# Gate-area averaging of oxide thickness roughness: margin comments

**The result.** A planar bulk transistor has an $L\times L$ gate, oxide permittivity $\varepsilon$ and depletion charge $Q_d$ per area at threshold. Its oxide thickness has standard deviation $\sigma_t$ and covariance $\sigma_t^2e^{-r^2/c^2}$ at lateral distance $r$. To first order in the roughness,

$$\sigma_{V_T}=\frac{|Q_d|}{\varepsilon}\,\sigma_t\,f,\qquad f=\sqrt{\pi}\,\frac{c}{L}\,\mathrm{erf}\!\left(\frac{L}{c}\right)-\frac{c^2}{L^2}\left[1-e^{-L^2/c^2}\right].$$

## Comment 1. What is being assumed

The axis $z$ points from the gate into the semiconductor. The premises are these.

- **Gate and oxide.** The gate is an ideal metal with a uniform work function. The oxide is free of charge. Its interface with the semiconductor is flat, at $z=0$, and carries no charge. The gate surface is rough and lies at $z=-(t_0+\eta(x,y))$, so $\eta$ is the thickness deviation.
- **Semiconductor.** It is p-type, with doping that depends on $z$ alone. Its charge density $\rho(\phi,z)$ satisfies $\partial\rho/\partial\phi\le 0$, because a higher potential $\phi$ attracts electrons and repels holes. At depth $z=D$ it is neutral and $\phi=0$.
- **Side faces.** The normal electric field of the gate electrostatics vanishes on all four side faces.
- **Conduction.** The drain voltage $V_D$ is small enough for linear response. The electron conductivity $\kappa(\phi,z)$ increases with $\phi$. The contacts are the faces $x=0$ and $x=L$; the other faces are insulating.
- **Threshold.** $V_T$ is the gate voltage at which the conductance $G$ reaches a fixed value. The mobile charge at this point is omitted from the oxide field.
- **Statistics.** Over the ensemble of devices, $\mathrm E[\eta]=0$ and $\mathrm E[\eta(\mathbf r)\eta(\mathbf r')]=\sigma_t^2e^{-|\mathbf r-\mathbf r'|^2/c^2}$.

The word "Gaussian" would describe the covariance here. The distribution of heights is left open, since the derivation uses two moments.

## Comment 2. Where the factor $|Q_d|/\varepsilon$ comes from

For the smooth device at its threshold $V_{T0}$, let the potential be $\phi_0(z)$. Gauss's law gives the oxide field $F=|Q_d|/\varepsilon$, so $\phi_0'=-F$ in the oxide.

In the rough device, write $V_G=V_{T0}+v$ and $\phi=\phi_0+\phi_1$, with $v$ and $\phi_1$ of first order in $\eta$. The metal surface is an equipotential:

$$\phi\big(x,y,-(t_0+\eta)\big)=V_{T0}+v-V_{FB},$$

where $V_{FB}$ is the flat-band voltage. Expanding about $z=-t_0$ to first order gives

$$\phi_0(-t_0)-\eta\,\phi_0'(-t_0)+\phi_1(x,y,-t_0)=V_{T0}+v-V_{FB}.$$

The smooth device satisfies $\phi_0(-t_0)=V_{T0}-V_{FB}$. Hence

$$\phi_1(x,y,-t_0)=v-F\,\eta(x,y).$$

A thicker spot acts like a gate voltage that is lower by $F\eta$.

## Comment 3. Why a narrow bump may be averaged at all

A bump changes the potential beneath its neighbours too, so a column-by-column calculation of the surface potential would need a further premise. The lateral average avoids it. Let $\varepsilon_z$ be the permittivity at depth $z$. The linearised Poisson equation is

$$\nabla\cdot(\varepsilon_z\nabla\phi_1)+\rho_\phi\,\phi_1=0,\qquad \rho_\phi=\frac{\partial\rho}{\partial\phi}(\phi_0,z)\le 0.$$

Both coefficients depend on $z$ alone. Let $\langle\cdot\rangle$ denote the average over the gate area and set $A(z)=\langle\phi_1\rangle$. The lateral derivatives integrate to fluxes through the side faces, which vanish. What remains is

$$(\varepsilon_zA')'+\rho_\phi A=0,\qquad A(-t_0)=v-F\langle\eta\rangle,\qquad A(D)=0.$$

Suppose $v=F\langle\eta\rangle$. Multiplying by $A$ and integrating by parts gives

$$\int_{-t_0}^{D}\left[\varepsilon_z(A')^2-\rho_\phi A^2\right]dz=0.$$

Neither term can be negative, so $A'=0$ and therefore $A=0$ at every depth. The lateral spreading of the field has dropped out without any condition on $c$ relative to the depletion width.

## Comment 4. Why the current weights all parts of the gate equally

Let $u$ be the potential that drives the current, with $u=0$ and $u=V_D$ on the two contact faces. The dissipated power is

$$GV_D^2=\int\kappa\,|\nabla u|^2\,d^3r.$$

In the smooth device $\kappa_0$ depends on $z$ alone, so $u_0=V_Dx/L$ solves the conduction problem. A perturbation $\delta\kappa$ changes $u$ by $u_1$, and to first order

$$V_D^2\,\delta G=\int\delta\kappa\,|\nabla u_0|^2\,d^3r+2\int\kappa_0\nabla u_0\cdot\nabla u_1\,d^3r.$$

The second integral vanishes by parts: $\kappa_0\nabla u_0$ has no divergence, $u_1=0$ on the contacts, and no current crosses the other faces. In the first integral $|\nabla u_0|^2=V_D^2/L^2$ is uniform. With $\delta\kappa=\kappa_\phi\phi_1$ and $\kappa_\phi=\partial\kappa/\partial\phi$ at $\phi_0$,

$$\delta G=\frac1{L^2}\int\kappa_\phi\,\phi_1\,d^3r=\int_0^D\kappa_\phi(z)\,A(z)\,dz.$$

By Comment 3, $v=F\langle\eta\rangle$ makes $\delta G=0$ and restores the threshold conductance.

No other $v$ does so. By linearity $A=(v-F\langle\eta\rangle)\,a(z)$, where $a(-t_0)=1$ and $a(D)=0$. If $a$ vanished at an interior depth, the integral identity applied from there to $D$ would make $a$ zero on that stretch, and continuing the solution upward would make it zero everywhere. This contradicts $a(-t_0)=1$. So $a>0$ in the interior, and with $\kappa_\phi>0$ the integral vanishes only if $v=F\langle\eta\rangle$. Therefore

$$\delta V_T=\frac{|Q_d|}{\varepsilon}\,\langle\eta\rangle .$$

## Comment 5. Why the mean thickness still fluctuates

The condition $\mathrm E[\eta]=0$ refers to the ensemble. The average $\langle\eta\rangle$ over one finite gate is itself a random variable, with ensemble mean zero and variance

$$\mathrm E[\langle\eta\rangle^2]=\frac{\sigma_t^2}{L^4}\int\!\!\int e^{-|\mathbf r-\mathbf r'|^2/c^2}\,d^2r\,d^2r',$$

where both points run over the gate. This follows by writing the square as a double area integral and taking the expectation inside.

## Comment 6. How four integrals become one

Since $|\mathbf r-\mathbf r'|^2=(x-x')^2+(y-y')^2$, the exponential is a product of an $x$ factor and a $y$ factor. The gate is a square, so the two factors integrate to the same value:

$$\mathrm E[\langle\eta\rangle^2]=\sigma_t^2g^2,\qquad g=\frac1{L^2}\int_0^L\!\!\int_0^Le^{-(x-x')^2/c^2}\,dx\,dx'.$$

Now put $u=|x-x'|$. For a given $u$ between 0 and $L$, the smaller coordinate can range over a length $L-u$, and either coordinate can be the smaller one. This gives the weight $2(L-u)$:

$$g=\frac2{L^2}\int_0^L(L-u)\,e^{-u^2/c^2}\,du.$$

The two parts are

$$\int_0^Le^{-u^2/c^2}du=\frac{\sqrt\pi\,c}{2}\,\mathrm{erf}\!\left(\frac Lc\right),\qquad \int_0^Lu\,e^{-u^2/c^2}du=\frac{c^2}{2}\left[1-e^{-L^2/c^2}\right].$$

Multiplying the first by $2/L$, the second by $2/L^2$, and subtracting gives

$$g=\sqrt\pi\,\frac cL\,\mathrm{erf}\!\left(\frac Lc\right)-\frac{c^2}{L^2}\left[1-e^{-L^2/c^2}\right]=f.$$

## Comment 7. Why $f$ appears without a square root

The variance contains $g$ twice, once for each lateral direction. The standard deviation of $\langle\eta\rangle$ is thus $\sigma_t\sqrt{g^2}=\sigma_tf$, where $g>0$ because its integrand is positive. Multiplication by $|Q_d|/\varepsilon$ completes the derivation:

$$\boxed{\;\sigma_{V_T}=\frac{|Q_d|}{\varepsilon}\,\sigma_t\,f\;}$$

For a gate of length $L$ and width $W$, the same steps give one factor $g(L)$ and one factor $g(W)$ in the variance. The reduction factor is then $\sqrt{g(L)\,g(W)}$, which returns to $f$ when $W=L$.

## Comment 8. What the two limits say

**Small gate.** For $L\ll c$, expand $e^{-(x-x')^2/c^2}$ to first order in its exponent. The mean of $(x-x')^2$ over the two coordinates is $L^2/6$, so

$$f= 1-\frac{L^2}{6c^2}+\dots$$

The thickness deviation is then nearly common to the whole gate, and averaging removes little of it.

**Large gate.** For $L\gg c$, the error function tends to 1 and the second term falls faster than the first:

$$f\to\sqrt\pi\,\frac cL,\qquad \sigma_{V_T}\to\frac{|Q_d|}{\varepsilon}\,\sigma_t\,\frac{\sqrt\pi\,c}{L}.$$

The spread then varies as the inverse square root of the gate area. The limiting form lies above the full one at every finite $L$, because $\mathrm{erf}(L/c)<1$ and the subtracted term is positive.

$L/c$, the gate length in units of the correlation length, is the only quantity on which $f$ depends, and the plot shows $f$ against it together with the two limits. The limits cross at $L/c=\sqrt\pi$, where the full factor lies clearly below both. Towards larger gates it approaches the inverse-length line from below.

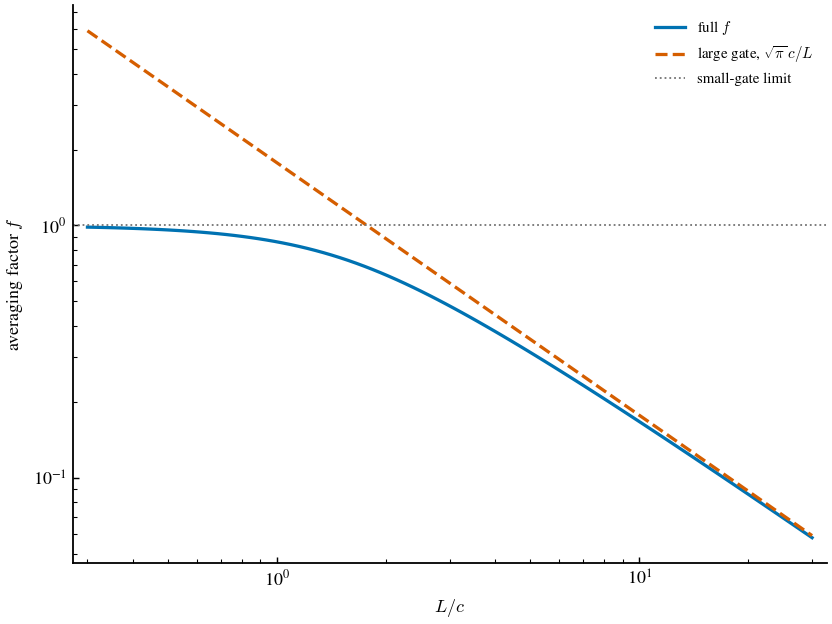

**Equivalent count.** The mean of $N$ independent deviations, each of variance $\sigma_t^2$, has variance $\sigma_t^2/N$. Matching this to $\sigma_t^2f^2$ gives $N=1/f^2$, which tends to $L^2/(\pi c^2)$ for a large gate.

## Comment 9. Which correlation length is meant

Here $c$ is the distance at which the covariance has fallen to $1/e$ of its value at $r=0$. If the covariance is written $\sigma_t^2e^{-r^2/(2\ell^2)}$ instead, comparison of the exponents gives $c=\sqrt2\,\ell$. Inserting $\ell$ in place of $c$ would lower the large-gate result by a factor $\sqrt2$.

## Comment 10. One gate in numbers

Take a model SiO₂ gate oxide with rms thickness roughness $\sigma_t=$ 0.1 nm and correlation length $c=$ 2 nm, under a square gate with $L=$ 30 nm. Two parameters of the model are assumed: a relative permittivity of 4, and a depletion charge $|Q_d|$ of 5 × 10¹² elementary charges per cm².

1. The oxide field at threshold is $|Q_d|/\varepsilon=$ 0.226 V/nm.
2. A deviation $\sigma_t$ common to the whole gate would shift the threshold by $|Q_d|\sigma_t/\varepsilon=$ 22.6 mV.
3. The ratio $c/L$ is 0.0667, and the averaging factor is $f=$ 0.114. This corresponds to $N=1/f^2=$ 77.3 independent deviations.
4. The threshold spread is

$\sigma_{V_T}=$ **2.57 mV**.

The large-gate form gives 2.67 mV, which is 3.9 % higher. Both voltages are results of the model with its assumed permittivity and depletion charge.